# Dyson equations and self-energies of the noisy anharmonic oscillator

## Premises and conventions

I take one overdamped coordinate $x$ with mobility $\mu$ in the potential $U=kx^2/2+gx^4/4$, with $k>0$ and $g\ge0$. It obeys

$$\dot x=-ax-\lambda x^3+h(t)+\xi(t),\qquad a=\mu k,\quad \lambda=\mu g. \tag{1}$$

The noise is Gaussian with zero mean and $\langle\xi(t)\xi(t')\rangle=2D\,\delta(t-t')$, where $D=\mu k_BT$. The probe $h$ corresponds to a force $h/\mu$. I send the initial time to $-\infty$, so that at $h=0$ the state is stationary and, by symmetry, $\langle x\rangle=0$. The correlation and response functions at $h=0$ are

$$C(t)=\langle x(t)x(0)\rangle,\qquad G(t)=\frac{\delta\langle x(t)\rangle}{\delta h(0)}.$$

My Fourier convention is $\tilde G(\omega)=\int dt\,e^{i\omega t}G(t)$. Since $G(t)$ is real, $\tilde G(-\omega)=\tilde G(\omega)^*$. I define

$$c=\frac Da=\frac{k_BT}{k},\qquad u=\frac{\lambda c}{a}=\frac{g\,k_BT}{k^2}.$$

In the variables $z=x/\sqrt c$ and $\tau=at$, the drift at $h=0$ is $-z-uz^3$ and the noise strength is 2, so $u$ is the single parameter left. I treat all expansions as formal power series in $u$.

## The path integral

I discretise (1) by the Itô rule,

$$x_{n+1}=x_n+\Delta t\,(-ax_n-\lambda x_n^3+h_n+\xi_n),$$

with independent Gaussian $\xi_n$ of variance $2D/\Delta t$. I impose each step by a delta function, written as $\delta(y)=\int dp\,e^{-py}/(2\pi i)$ with $p$ running along the imaginary axis. The argument of step $n$ contains $x_{n+1}$ with coefficient 1 and no later variable, so the Jacobian matrix is triangular with determinant 1. The noise average gives $\langle e^{\Delta t\,p_n\xi_n}\rangle=e^{D\Delta t\,p_n^2}$. In the continuum limit the paths therefore carry the weight $e^{-S}$, with

$$S=\int dt\,\left[p\,(\dot x+ax+\lambda x^3-h)-Dp^2\right]. \tag{2}$$

Three properties follow from this construction.

1. A derivative with respect to $h(t)$ inserts $p(t)$, so $G(t)=\langle x(t)p(0)\rangle$.
2. The integral of $e^{-S}$ is the total probability, equal to 1 for every $h$. Its derivatives vanish, so $\langle p\rangle=0$ and $\langle p(t)p(0)\rangle=0$.
3. The probe $h_n$ first affects $x_{n+1}$. Hence $G(t)=0$ for $t<0$, and a contraction of $x$ with $p$ at the same time is zero.

## Free propagators

I collect the fields into $\phi=(x,p)^T$. At $\lambda=h=0$ the action is $S_0=\frac12\int\frac{d\omega}{2\pi}\,\tilde\phi(-\omega)^TK_0(\omega)\tilde\phi(\omega)$, with

$$K_0=\begin{pmatrix}0&a+i\omega\\ a-i\omega&-2D\end{pmatrix}.$$

Let $P(\omega)$ be the transform of $\langle\phi(t)\phi(0)^T\rangle$. By properties 1 and 2 it has, for any $\lambda$, the form

$$P=\begin{pmatrix}\tilde C&\tilde G\\ \tilde G^*&0\end{pmatrix}. \tag{3}$$

For a Gaussian weight $P_0=K_0^{-1}$, which gives $\tilde G_0=1/(a-i\omega)$ and $\tilde C_0=2D/(a^2+\omega^2)$. With the step function $\Theta$, the time-domain forms are

$$G_0(t)=\Theta(t)\,e^{-at},\qquad C_0(t)=c\,e^{-a|t|}. \tag{4}$$

## The Dyson equations

I expand $\exp(-\lambda\int dt\,px^3)$ and apply Wick's theorem. Each vertex has the factor $-\lambda$, one $p$ leg and three $x$ legs. An $xx$ contraction gives $C_0$, an $xp$ contraction gives $G_0$, and a $pp$ contraction gives zero. Vacuum diagrams sum to zero by property 2.

I call a two-point diagram irreducible if cutting one internal line cannot split it. Let $\Pi$ be the $2\times2$ matrix of all irreducible diagrams with their external lines removed, indexed by the two legs to which those lines were attached. Every connected two-point diagram is, in a unique way, a chain of irreducible pieces joined by free lines. Stationarity turns the time convolutions along the chain into products in frequency, so

$$P=P_0+P_0\Pi P_0+P_0\Pi P_0\Pi P_0+\dots=P_0+P_0\Pi P.$$

Multiplying by $P_0^{-1}$ on the left and $P^{-1}$ on the right, I get $P^{-1}=K_0-\Pi$.

The $xx$ entry of the inverse of (3) is proportional to $P_{pp}$ and so vanishes. The same entry of $K_0$ is zero, hence $\Pi_{xx}=0$. I name the remaining entries $\Pi_{px}=\tilde\Sigma$, $\Pi_{xp}=\tilde\Sigma^*$ and $\Pi_{pp}=\tilde N$. Then

$$P^{-1}=\begin{pmatrix}0&(\tilde G_0^{-1}-\tilde\Sigma)^*\\ \tilde G_0^{-1}-\tilde\Sigma&-(2D+\tilde N)\end{pmatrix}.$$

Inverting this matrix and comparing with (3) gives the two Dyson equations:

$$\boxed{\tilde G^{-1}=\tilde G_0^{-1}-\tilde\Sigma,\qquad \tilde C=|\tilde G|^2\,\big[2D+\tilde N\big].} \tag{5}$$

These are the response and spectrum of a linear Langevin equation in which $\Sigma$ is a memory kernel in the drift and $N$ is the covariance of an additional, independent noise.

## First order

A single vertex has one $p$ leg, so it cannot contribute to $N$. For $\Sigma$ I leave the $p$ leg and one of the three $x$ legs external, and contract the other two into $C_0(0)=c$:

$$\Sigma_1(t)=-3\lambda c\,\delta(t)=-3ua\,\delta(t).$$

By (5), $\tilde G^{-1}=a_1-i\omega$, with the relaxation rate

$$a_1=a(1+3u)=\mu\left(k+\frac{3g\,k_BT}{k}\right). \tag{6}$$

The spectrum is $2D/(a_1^2+\omega^2)$. Its integral over $d\omega/2\pi$ is $D/a_1$, so

$$\langle x^2\rangle=\frac{k_BT}{k}\left(1-\frac{3g\,k_BT}{k^2}+O(u^2)\right). \tag{7}$$

## Second order

Two vertices carry the factor $\lambda^2/2$, and the two ways of assigning their roles cancel the $1/2$. Either each vertex holds one external leg, or one vertex holds both. In the first case a single line between the vertices gives a reducible diagram, already counted in the chain, so I need three lines between them. I put the vertices at times $t$ and $0$.

**Both $p$ legs external.** The three $x(t)$ pair with the three $x(0)$ in $3!=6$ ways, giving $6\lambda^2C_0(t)^3$.

**The legs $p(t)$ and $x(0)$ external.** There are 3 choices of the external $x(0)$. The leg $p(0)$ contracts with one of the three $x(t)$, giving $3G_0(t)$. The remaining two pairs contract in 2 ways, giving $2C_0(t)^2$. The product is $18\lambda^2C_0(t)^2G_0(t)$.

**Both external legs on one vertex.** The second vertex then sits in the loop of $\Sigma_1$ and replaces $c$ by its first-order correction, which is $-3uc$ by (7). This contributes $-3\lambda(-3uc)\,\delta(t)=9u^2a\,\delta(t)$.

The last term and $\Sigma_1$ combine into $-3\lambda\langle x^2\rangle\delta(t)$. Replacing $C_0$ and $G_0$ by $C$ and $G$ in the other two terms changes them at order $g^3$. Therefore

$$\boxed{\begin{aligned}\Sigma(t)&=-3\mu g\langle x^2\rangle\,\delta(t)+18\mu^2g^2\,C(t)^2G(t)+O(g^3),\\ N(t)&=6\mu^2g^2\,C(t)^3+O(g^3).\end{aligned}} \tag{8}$$

I insert (4) and use $\lambda c=ua$. The two nonlocal terms become $18u^2a^2\Theta(t)e^{-3at}$ and $6u^2aD\,e^{-3a|t|}$, so through second order

$$\tilde\Sigma=-3ua+9u^2a+\frac{18u^2a^2}{3a-i\omega},\qquad \tilde N=\frac{36u^2a^2D}{9a^2+\omega^2}. \tag{9}$$

## Consequences

**Fluctuation–dissipation relation.** The kernels (9) satisfy $\tilde N=(2D/\omega)\,\mathrm{Im}\,\tilde\Sigma$. The first Dyson equation gives $\mathrm{Im}\,\tilde G=|\tilde G|^2(\omega+\mathrm{Im}\,\tilde\Sigma)$, and the second then becomes

$$\tilde C=\frac{2D}{\omega}\,\mathrm{Im}\,\tilde G.$$

In time this reads $\dot C(t)=-D\,[G(t)-G(-t)]$.

**Variance.** Integrating that relation over $t>0$ gives $\langle x^2\rangle=D\,\tilde G(0)$. From (9), $\tilde G(0)^{-1}=a(1+3u-15u^2)$, so

$$\langle x^2\rangle=c\,(1-3u+24u^2)+O(u^3). \tag{10}$$

**Relaxation rate.** I look for the pole $\omega=-i\gamma$ of $\tilde G$ that tends to $-ia$ as $u\to0$. It solves

$$\gamma=a(1+3u-9u^2)-\frac{18u^2a^2}{3a-\gamma}.$$

The last term is already of second order, so I set $\gamma=a$ in it:

$$\gamma=a\,(1+3u-18u^2)+O(u^3). \tag{11}$$

**Spectrum at zero frequency.** Since $\tilde N(0)=4u^2D$, equation (5) gives

$$\tilde C(0)=\frac{2D}{a^2}\,\frac{1+2u^2}{(1+3u-15u^2)^2}+O(u^3)=\frac{2D}{a^2}\,(1-6u+59u^2)+O(u^3). \tag{12}$$

## Independent check from the Fokker–Planck equation

In the scaled variables the stationary density is $\rho\propto e^{-z^2/2-uz^4/4}$, and the backward Fokker–Planck operator is

$$L=\partial_z^2-(z+uz^3)\,\partial_z=\rho^{-1}\partial_z\,\rho\,\partial_z.$$

**Variance.** I expand $\rho$ in $u$ and use the Gaussian moments $\langle z^{2n}\rangle_0=(2n-1)!!$. This gives

$$\langle z^2\rangle=\frac{1-5!!\,u/4+9!!\,u^2/32-\dots}{1-3!!\,u/4+7!!\,u^2/32-\dots}=1-3u+24u^2+O(u^3),$$

in agreement with (10).

**Rate.** The decay rates, in units of $a$, are the eigenvalues of

$$H=-\rho^{1/2}L\rho^{-1/2}=-\partial_z^2+\tfrac14(z+uz^3)^2-\tfrac12(1+3uz^2).$$

With ladder operators defined by $z=b+b^\dagger$ and $\partial_z=(b-b^\dagger)/2$,

$$H=b^\dagger b+uV+\tfrac14u^2z^6,\qquad V=\tfrac12(z^4-3z^2). \tag{13}$$

In the number basis, the nonzero elements of $V$ that involve $|1\rangle$ are $V_{11}=3$, $V_{31}=7\sqrt6/2$ and $V_{51}=\sqrt{30}$, and $\langle1|z^6|1\rangle=7!!$. Second-order perturbation theory for this level gives

$$1+3u+u^2\left(\frac{7!!}{4}-\frac{V_{31}^2}{2}-\frac{V_{51}^2}{4}\right)=1+3u-18u^2,$$

in agreement with (11).

**Spectrum.** I write $\tilde C(0)=(2c/a)\int_0^\infty d\tau\,\langle z\,e^{\tau L}z\rangle=(2D/a^2)\langle z\chi\rangle$, where $-L\chi=z$. An integration by parts gives $\langle z\chi\rangle=\langle\psi^2\rangle$ with $\psi=\chi'$, so

$$\tilde C(0)=\frac{2D}{a^2}\langle\psi^2\rangle,\qquad \psi(z)=\frac1{\rho(z)}\int_z^\infty y\,\rho(y)\,dy. \tag{14}$$

Solving $-\psi'+(z+uz^3)\psi=z$ order by order, I find $\psi=1-u(z^2+2)+u^2(z^4+6z^2+12)+O(u^3)$. Hence

$$\langle\psi^2\rangle=1-2u\,(\langle z^2\rangle+2)+53u^2+O(u^3)=1-6u+59u^2+O(u^3).$$

This agrees with (12), including the $2u^2$ supplied by $N$.

## Illustration: the slow quadrature of a nanotube resonator

I model one flexural mode of a carbon nanotube as a parametrically pumped Duffing resonator,

$$m\left[\ddot q+2\Gamma\dot q+(\omega_0^2+4\Omega\varepsilon\sin2\Omega t)\,q\right]+\kappa q^3=f(t).$$

The thermal force is Gaussian, with $\langle f(t)f(t')\rangle=4m\Gamma k_BT_b\,\delta(t-t')$ at bath temperature $T_b$. I define the detuning $\nu$ by $2\Omega\nu=\Omega^2-\omega_0^2$. With $\theta=\Omega t$, I define the quadratures by $q=X\cos\theta+Y\sin\theta$ and $\dot q=\Omega(Y\cos\theta-X\sin\theta)$. Writing $F=\ddot q+\Omega^2q$, I obtain $\dot X=-(F/\Omega)\sin\theta$ and $\dot Y=(F/\Omega)\cos\theta$.

My first premise for the reduction is that $X$ and $Y$ can be held fixed over one period. Averaging over $\theta$ then gives

$$\begin{aligned}\dot X&=-(\Gamma-\varepsilon)X-\nu Y+\beta(X^2+Y^2)\,Y+\xi_X,\\ \dot Y&=-(\Gamma+\varepsilon)Y+\nu X-\beta(X^2+Y^2)\,X+\xi_Y,\end{aligned}$$

with $\beta=3\kappa/(8m\Omega)$. The averaged noises are independent, each of strength $2D_0$, where $D_0=\Gamma k_BT_b/(m\Omega^2)$.

For $\varepsilon>|\nu|$ I set $s=\sqrt{\varepsilon^2-\nu^2}$, $\sin2\varphi=\nu/\varepsilon$ and $\cos2\varphi=s/\varepsilon$. The linear part has the eigenvectors $(\cos\varphi,\sin\varphi)$ and $(\sin\varphi,\cos\varphi)$, which decay at the rates $\Gamma-s$ and $\Gamma+s$. The amplitude along the first, slower one is

$$x=\frac{X\cos\varphi-Y\sin\varphi}{\cos2\varphi}.$$

My second premise is that the faster amplitude is set to zero in the cubic term. That term is then $\beta x^3(\sin\varphi,-\cos\varphi)$, and it contributes $\beta x^3\tan2\varphi$ to $\dot x$. The noise on $x$ has strength $2D_0/\cos^22\varphi$. I recover (1) with

$$a=\Gamma-s,\qquad \lambda=-\frac{\beta\nu}{s},\qquad D=D_0\,\frac{\varepsilon^2}{s^2}.$$

The conditions on $k$ and $g$ become $s<\Gamma$ and $\kappa\nu\le0$. Equations (9) to (14) depend on $\mu$, $k$, $g$ and $T$ through $a$, $\lambda$ and $D$, so I need no separate value of $\mu$.

I assume the following model parameters, and the results below belong to this model.

| Assumed parameter | Value |
|---|---|
| Mass $m$ | 5 × 10⁻²¹ kg |
| Half the pump frequency, $\Omega/2\pi$ | 50 MHz |
| Amplitude damping rate $\Gamma$ | 2 × 10⁵ s⁻¹ |
| Pump strength $\varepsilon$ | 2 × 10⁵ s⁻¹ |
| Detuning $\nu$ | -5 × 10⁴ s⁻¹ |
| Duffing coefficient $\kappa$ | 2 × 10¹⁰ N/m³ |
| Bath temperature $T_b$ | 0.1 K |

They give $a$ = 6350 s⁻¹, and the faster quadrature decays 62 times as fast. The other coefficients are $\lambda$ = 1230 nm⁻² s⁻¹ and $D$ = 597 nm²/s. The harmonic scales are $c$ = 0.0940 nm² and $2D/a^2$ = 29.6 pm² s, and the coupling is $u$ = 0.0182.

In the table I compare (10) to (12) with the Fokker–Planck values at this $u$. I obtain the latter by numerical integration of $\langle z^2\rangle$ and of (14), and from the first excited level of (13) in a basis of 24 number states.

| Quantity | First order | Second order | Fokker–Planck |
|---|---|---|---|
| $\langle x^2\rangle/c$ | 0.9453 | 0.9533 | 0.9519 |
| $\gamma/a$ | 1.0547 | 1.0487 | 1.0499 |
| $a^2\tilde C(0)/2D$ | 0.8905 | 0.9102 | 0.9064 |

For all three quantities the second-order value is closer to the Fokker–Planck value than the first-order one, and lies within one percent of it. At second order the slow quadrature has a root-mean-square amplitude of 0.299 nm, a relaxation rate of 6660 s⁻¹ and a zero-frequency spectral density of 26.9 pm² s.

The plot below shows the zero-frequency spectrum, to which both $\Sigma$ and $N$ contribute, as a function of the coupling $u$: the expansion (12) to first and second order, and the Fokker–Planck result (14), which lies between the two. At the coupling of the nanotube model, $u$ = 0.0182, the second-order curve is still close to the Fokker–Planck one. At stronger coupling it passes through a minimum and turns upward while the full result keeps falling, so the truncated series is useful only for $u$ up to a few hundredths.

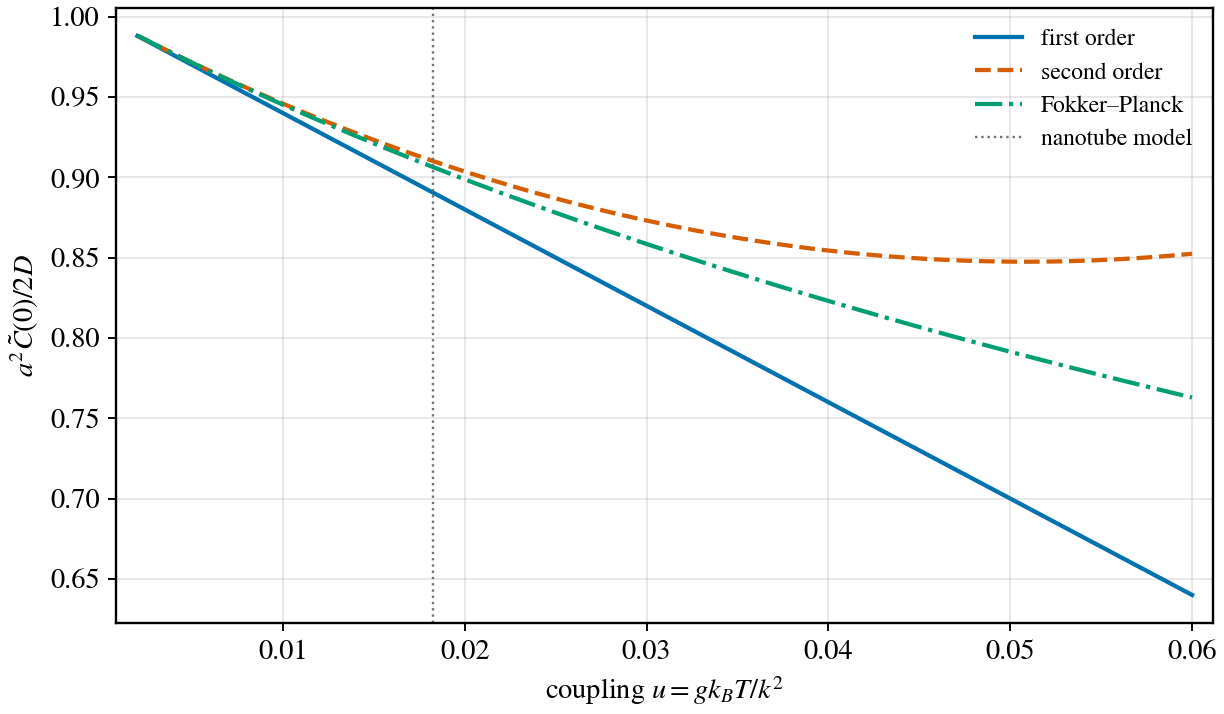

